\section*{Acceleration leakage of an imperfect tuning-fork gyroscope}

\subsection*{Statement}

Two equal masses $m$ sit on a common frame and move along one axis $x$. Mass 1 is tied to the frame by a spring $k_1$, mass 2 by a spring $k_2$, and a spring $k_c$ joins the two masses. The displacements $x_1$ and $x_2$ are measured from the rest positions in the frame, and both count positive in the same direction. The frame has the acceleration $a$ along $+x$. Define
\begin{equation}
k=\frac{k_1+k_2}{2},\qquad \Delta k=k_1-k_2,\qquad
s=\frac{x_1+x_2}{2},\qquad d=\frac{x_1-x_2}{2}.
\label{eq:def}
\end{equation}
Here $\Delta k$ is the full difference of the two stiffnesses, and $d$ is half the difference of the two displacements. The balanced fork, with $\Delta k=0$ and the same $k$, has the in-phase and anti-phase angular frequencies
\begin{equation}
\omega_i^2=\frac{k}{m},\qquad \omega_a^2=\frac{k+2k_c}{m}.
\label{eq:freq}
\end{equation}

\textbf{Result.} A quasi-static acceleration $a$, common to both masses, produces the half-differential displacement
\begin{equation}
d=\frac{\Delta k\,a}{2m\,\omega_i^2\,\omega_a^2}
\label{eq:main}
\end{equation}
to first order in $\Delta k$. If $\omega_i$ and $\omega_a$ are replaced by the two natural frequencies $\omega_1$ and $\omega_2$ of the imperfect fork itself, the formula holds to all orders in $\Delta k$:
\begin{equation}
d=\frac{\Delta k\,a}{2m\,\omega_1^2\,\omega_2^2}.
\label{eq:exact}
\end{equation}

\textbf{Premises.} The springs are linear, the masses are equal, and the frame is rigid. Damping is left out. The equilibrium is stable, which requires $k>0$, $k+2k_c>0$ and $\Delta k^2<4k(k+2k_c)$. Quasi-static means that the inertia of the motion relative to the frame is left out; Problem 4 restores it.

Problems 1 to 3 prove the result. Problem 4 extends it to a vibrating frame, Problem 5 traces $\Delta k$ to the shape of quartz tines, and Problem 6 applies the chain to a fork on an engine mount.

\subsection*{Problem 1: the two coordinates}

Write the equations of motion in $s$ and $d$. Show which coordinate carries the rotation rate and which one the acceleration when $\Delta k=0$.

\textbf{Solution.} In the accelerated frame each mass feels the inertial force $-ma$. Newton's law gives
\begin{equation}
\begin{aligned}
m\ddot x_1+k_1x_1+k_c(x_1-x_2)&=-ma,\\
m\ddot x_2+k_2x_2+k_c(x_2-x_1)&=-ma.
\end{aligned}
\label{eq:newton}
\end{equation}
Insert $x_1=s+d$, $x_2=s-d$, $k_1=k+\Delta k/2$ and $k_2=k-\Delta k/2$. Half the sum and half the difference of the two lines are
\begin{equation}
\begin{aligned}
m\ddot s+k\,s+\tfrac12\Delta k\,d&=-ma,\\
m\ddot d+(k+2k_c)\,d+\tfrac12\Delta k\,s&=0.
\end{aligned}
\label{eq:sd}
\end{equation}
The coupling spring drops out of the first line because it is not stretched when both masses move together. In the second line it counts twice, because its length changes by $2d$ while each mass moves by $d$.

For $\Delta k=0$ the lines separate. Without acceleration they describe free oscillations at the frequencies of equation (\ref{eq:freq}). The acceleration then drives $s$ and leaves $d$ at rest.

For the rotation rate, let the frame turn at the rate $\Omega$ about $z$, and let the drive move the masses along $y$ with opposite velocities $v$ and $-v$. The axes $x,y,z$ are right-handed. The Coriolis force $-2m\,\boldsymbol\Omega\times\mathbf v$ has the $x$ component $+2m\Omega v$ on mass 1 and $-2m\Omega v$ on mass 2. Half the sum of these forces is zero, and half their difference is $2m\Omega v$. The rate therefore drives $d$ and leaves $s$ at rest.

A readout of $d$ thus separates rate from acceleration in the balanced fork. The terms with $\Delta k$ in equation (\ref{eq:sd}) break this separation.

\subsection*{Problem 2: response to a steady acceleration}

Set $\Omega=0$ and let $a$ be quasi-static. Find $s$ and $d$ for any $\Delta k$ that the stability conditions allow.

\textbf{Solution.} Without the terms $m\ddot s$ and $m\ddot d$, the second line of equation (\ref{eq:sd}) gives
\begin{equation}
d=-\frac{\Delta k}{2(k+2k_c)}\,s .
\label{eq:ratio}
\end{equation}
Put this into the first line:
\begin{equation}
\left[k-\frac{\Delta k^2}{4(k+2k_c)}\right]s=-ma .
\end{equation}
Solving for $s$ and returning to equation (\ref{eq:ratio}) yields
\begin{equation}
s=-\frac{(k+2k_c)\,ma}{k(k+2k_c)-\Delta k^2/4},\qquad
d=\frac{\Delta k\,ma}{2\left[k(k+2k_c)-\Delta k^2/4\right]} .
\label{eq:static}
\end{equation}

The stability conditions make $k+2k_c$ and the bracket in equation (\ref{eq:static}) positive. For $a>0$ the mean displacement $s$ is therefore negative. If also $k_1>k_2$, then $d>0$ and $x_1>x_2$, so mass 2, which has the softer spring, sits behind mass 1 relative to their rest positions.

\subsection*{Problem 3: the leakage formula}

Derive equations (\ref{eq:main}) and (\ref{eq:exact}) from equation (\ref{eq:static}). Find the relative error of the first-order form, and express the leakage through the relative mismatch $\Delta k/k$.

\textbf{Solution.} By equation (\ref{eq:freq}), $k(k+2k_c)=m^2\omega_i^2\omega_a^2$. With the abbreviation
\begin{equation}
\eta=\frac{\Delta k}{2m\,\omega_i\omega_a}
\label{eq:eta}
\end{equation}
the second part of equation (\ref{eq:static}) becomes
\begin{equation}
d=\frac{\Delta k\,a}{2m\,\omega_i^2\omega_a^2}\;\frac{1}{1-\eta^2}.
\label{eq:corr}
\end{equation}
The last factor differs from 1 by terms of order $\Delta k^2$. To first order in $\Delta k$ this is equation (\ref{eq:main}). Relative to the full static value, the first-order form is too small by the fraction $\eta^2$.

For the second form, write the stiffness matrix of equation (\ref{eq:newton}):
\begin{equation}
\mathbf K=\begin{pmatrix}k_1+k_c&-k_c\\-k_c&k_2+k_c\end{pmatrix},\qquad
\det\mathbf K=k(k+2k_c)-\frac{\Delta k^2}{4}.
\label{eq:det}
\end{equation}
The squared natural frequencies of the imperfect fork are the eigenvalues of $\mathbf K/m$. Their product is the determinant of that matrix, so $\omega_1^2\omega_2^2=\det\mathbf K/m^2$. The bracket in equation (\ref{eq:static}) is $\det\mathbf K$, and equation (\ref{eq:exact}) follows.

The two frequencies enter as a product because the leakage has two steps. The acceleration first shifts both masses by $s=-a/\omega_i^2$. The unequal springs turn this common shift into the differential force $-\Delta k\,s/2$ on the coordinate $d$, whose stiffness is $m\omega_a^2$. Dividing the force by the stiffness gives equation (\ref{eq:main}).

Since $m\omega_i^2=k$, the first-order result can also be written
\begin{equation}
d=\frac{\Delta k}{k}\,\frac{a}{2\omega_a^2}.
\label{eq:relative}
\end{equation}
At fixed relative mismatch and fixed $\omega_a$, a change of the in-phase frequency leaves the leakage unchanged. A stiffer in-phase mode reduces the common shift, but the same relative mismatch then means a larger $\Delta k$, and the two effects cancel. At fixed absolute $\Delta k$, $m$ and $\omega_a$, the leakage falls as $1/\omega_i^2$.

\subsection*{Problem 4: a vibrating frame}

The frame acceleration is $a\cos\omega t$, with $\omega$ below both natural frequencies. Find the amplitude $D$ of the forced motion $d=D\cos\omega t$, and the factor by which it differs from the quasi-static value.

\textbf{Solution.} Insert $s=S\cos\omega t$ and $d=D\cos\omega t$ into equation (\ref{eq:sd}). Each second derivative brings a factor $-\omega^2$, so
\begin{equation}
\begin{aligned}
m(\omega_i^2-\omega^2)\,S+\tfrac12\Delta k\,D&=-ma,\\
m(\omega_a^2-\omega^2)\,D+\tfrac12\Delta k\,S&=0.
\end{aligned}
\end{equation}
These are the static equations of Problem 2 with $k$ replaced by $m(\omega_i^2-\omega^2)$ and $k+2k_c$ by $m(\omega_a^2-\omega^2)$. Their solution is
\begin{equation}
D=\frac{\Delta k\,a}{2m\left[(\omega_i^2-\omega^2)(\omega_a^2-\omega^2)-(\Delta k/2m)^2\right]} .
\label{eq:dyn}
\end{equation}
To first order in $\Delta k$ this is the quasi-static value of equation (\ref{eq:main}) times
\begin{equation}
G=\frac{1}{(1-\omega^2/\omega_i^2)(1-\omega^2/\omega_a^2)}
=1+\omega^2\left(\frac1{\omega_i^2}+\frac1{\omega_a^2}\right)+O(\omega^4).
\label{eq:G}
\end{equation}
For $0<\omega<\omega_i$ and $\omega<\omega_a$ both factors in the denominator lie between 0 and 1. Then $G>1$, and the quasi-static formula underestimates the first-order leakage. The formula is recovered as $\omega\to0$.

\subsection*{Problem 5: stiffness mismatch of quartz tines}

Each mass sits as a point mass at the free end of a quartz tine of length $L$, thickness $t$ and width $w$. The tine lies along the crystal's $c$ axis, which is the $z$ axis, and bends along its width, which is the $x$ axis. Treat it as a massless, slender beam without shear deflection, and leave out electrical effects. Find its stiffness from the elastic constants $C_{ij}$, and the mismatch caused by a width difference $\Delta w$.

\textbf{Solution.} First find Young's modulus $E$ along $c$. Pull with the stress $\sigma_3$ along $c$ and leave all other stresses zero. In Voigt notation the trigonal symmetry of quartz gives
\begin{equation}
\begin{aligned}
\sigma_1&=C_{11}\varepsilon_1+C_{12}\varepsilon_2+C_{13}\varepsilon_3+C_{14}\varepsilon_4=0,\\
\sigma_2&=C_{12}\varepsilon_1+C_{11}\varepsilon_2+C_{13}\varepsilon_3-C_{14}\varepsilon_4=0,\\
\sigma_3&=C_{13}(\varepsilon_1+\varepsilon_2)+C_{33}\varepsilon_3,\\
\sigma_4&=C_{14}(\varepsilon_1-\varepsilon_2)+C_{44}\varepsilon_4=0.
\end{aligned}
\end{equation}
The shear strains $\varepsilon_5$ and $\varepsilon_6$ couple to each other but not to these four, so they vanish. The choice $\varepsilon_1=\varepsilon_2$, $\varepsilon_4=0$ satisfies the fourth line and makes the first two equal. They give $\varepsilon_1=-C_{13}\varepsilon_3/(C_{11}+C_{12})$. The third line then yields
\begin{equation}
E=\frac{\sigma_3}{\varepsilon_3}=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}} .
\label{eq:young}
\end{equation}
The constant $C_{14}$, whose sign depends on the choice of axes, has dropped out.

Now bend the tine with a force $F$ at its free end. At the distance $z$ from the clamped end the bending moment is $F(L-z)$, and the curvature is $F(L-z)/(EJ)$ with the second moment of area $J=tw^3/12$. A curvature at $z$ moves the free end by its value times the lever arm $L-z$. The deflection of the free end is therefore
\begin{equation}
\int_0^L\frac{F(L-z)^2}{EJ}\,dz=\frac{FL^3}{3EJ},
\qquad\text{so the stiffness is}\qquad \frac{3EJ}{L^3}=\frac{E\,t\,w^3}{4L^3}.
\label{eq:beam}
\end{equation}

Let the widths be $w+\Delta w/2$ for tine 1 and $w-\Delta w/2$ for tine 2. The difference and the mean of the two stiffnesses are
\begin{equation}
\begin{aligned}
\Delta k&=\frac{Et}{4L^3}\left(3w^2\Delta w+\tfrac14\Delta w^3\right),\\
k&=\frac{Et}{4L^3}\left(w^3+\tfrac34w\,\Delta w^2\right).
\end{aligned}
\label{eq:width}
\end{equation}
To first order $\Delta k/k=3\Delta w/w$, and equation (\ref{eq:relative}) becomes
\begin{equation}
d=\frac{3\,\Delta w}{2w}\,\frac{a}{\omega_a^2}.
\label{eq:dw}
\end{equation}

\subsection*{Problem 6: quartz fork on a vibrating engine mount}

An engine mount shakes the frame of a quartz fork along $x$ with an acceleration amplitude of 50 m/s$^2$ at 200 Hz. The frame follows the mount rigidly. The model fork has these assumed parameters: tine length 2 mm, thickness 0.1 mm, mean width 0.05 mm, width difference 100 nm, end mass 2 × 10⁻⁷ kg, and coupling stiffness 8 N/m through the base. Find the leakage amplitude. Then find the width difference that keeps it at an assumed limit of 0.1 nm.

\textbf{Solution.} \emph{Stiffness.} The compiled values at 298 K (Xie 2023) are $C_{11}=$ 86.79 GPa, $C_{12}=$ 6.986 GPa, $C_{13}=$ 11.75 GPa and $C_{33}=$ 105.49 GPa. Equation (\ref{eq:young}) gives $E=$ 103 GPa. From equation (\ref{eq:width}) the mean tine stiffness is $k=$ 40.1 N/m, and the mismatch is $\Delta k=$ 0.240 N/m.

\emph{Frequencies.} Equation (\ref{eq:freq}) gives $\omega_i/2\pi=$ 2250 Hz and $\omega_a/2\pi=$ 2660 Hz. The vibration frequency lies below both.

\emph{Quasi-static leakage.} The common shift has the amplitude $a/\omega_i^2=$ 250 nm. Equation (\ref{eq:main}) gives the half-differential amplitude
\begin{equation}
\frac{\Delta k\,a}{2m\,\omega_i^2\omega_a^2}=\text{0.535 nm}.
\end{equation}
The relative error from the first-order form is $\eta^2=$ 6.4 × 10⁻⁶, by equations (\ref{eq:eta}) and (\ref{eq:corr}).

\emph{Vibration.} At the frequency of the mount, equation (\ref{eq:G}) gives $G=$ 1.014. The leakage amplitude becomes 0.542 nm. For this fork the correction for the finite vibration frequency is larger than the correction for the finite mismatch.

The leakage amplitude stays close to its quasi-static value at the frequency of the mount, but climbs ever more steeply as the vibration frequency rises toward the in-phase frequency. The plot shows the first-order amplitude with the factor $G$ against the vibration frequency, for a fixed acceleration amplitude of 50 m/s$^2$, a width difference of 100 nm and the other fork parameters as above.

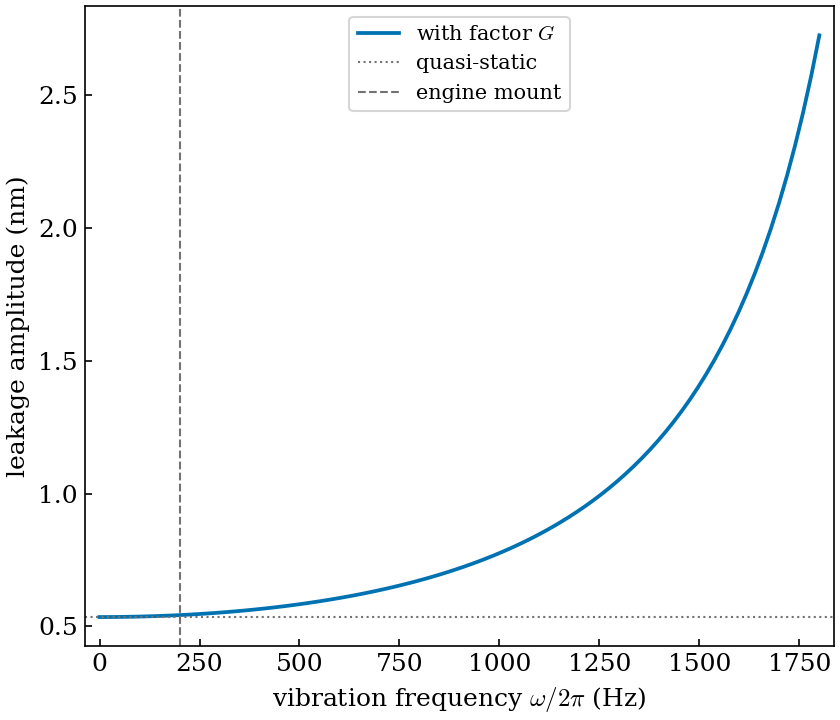

\emph{Permitted width difference.} Multiply equation (\ref{eq:dw}) by $G$, set the result equal to the limit $d_{\max}$, and solve for the width difference:
\begin{equation}
\Delta w_{\max}=\frac{2w\,\omega_a^2\,d_{\max}}{3\,a\,G}=\text{18.4 nm}.
\end{equation}
By equation (\ref{eq:width}) the mean stiffness depends on $\Delta w$ in second order, so the frequencies found above serve here to the order of the formula.

These displacements belong to the model fork with its assumed dimensions, end mass and coupling. They oscillate at the frequency of the mount. At a constant rotation rate, the Coriolis force of Problem 1 oscillates at the frequency of the drive velocity $v$. The leakage is thus an added motion of the coordinate that carries the rate, and its conversion into a rate reading depends on how the readout weights the two frequencies.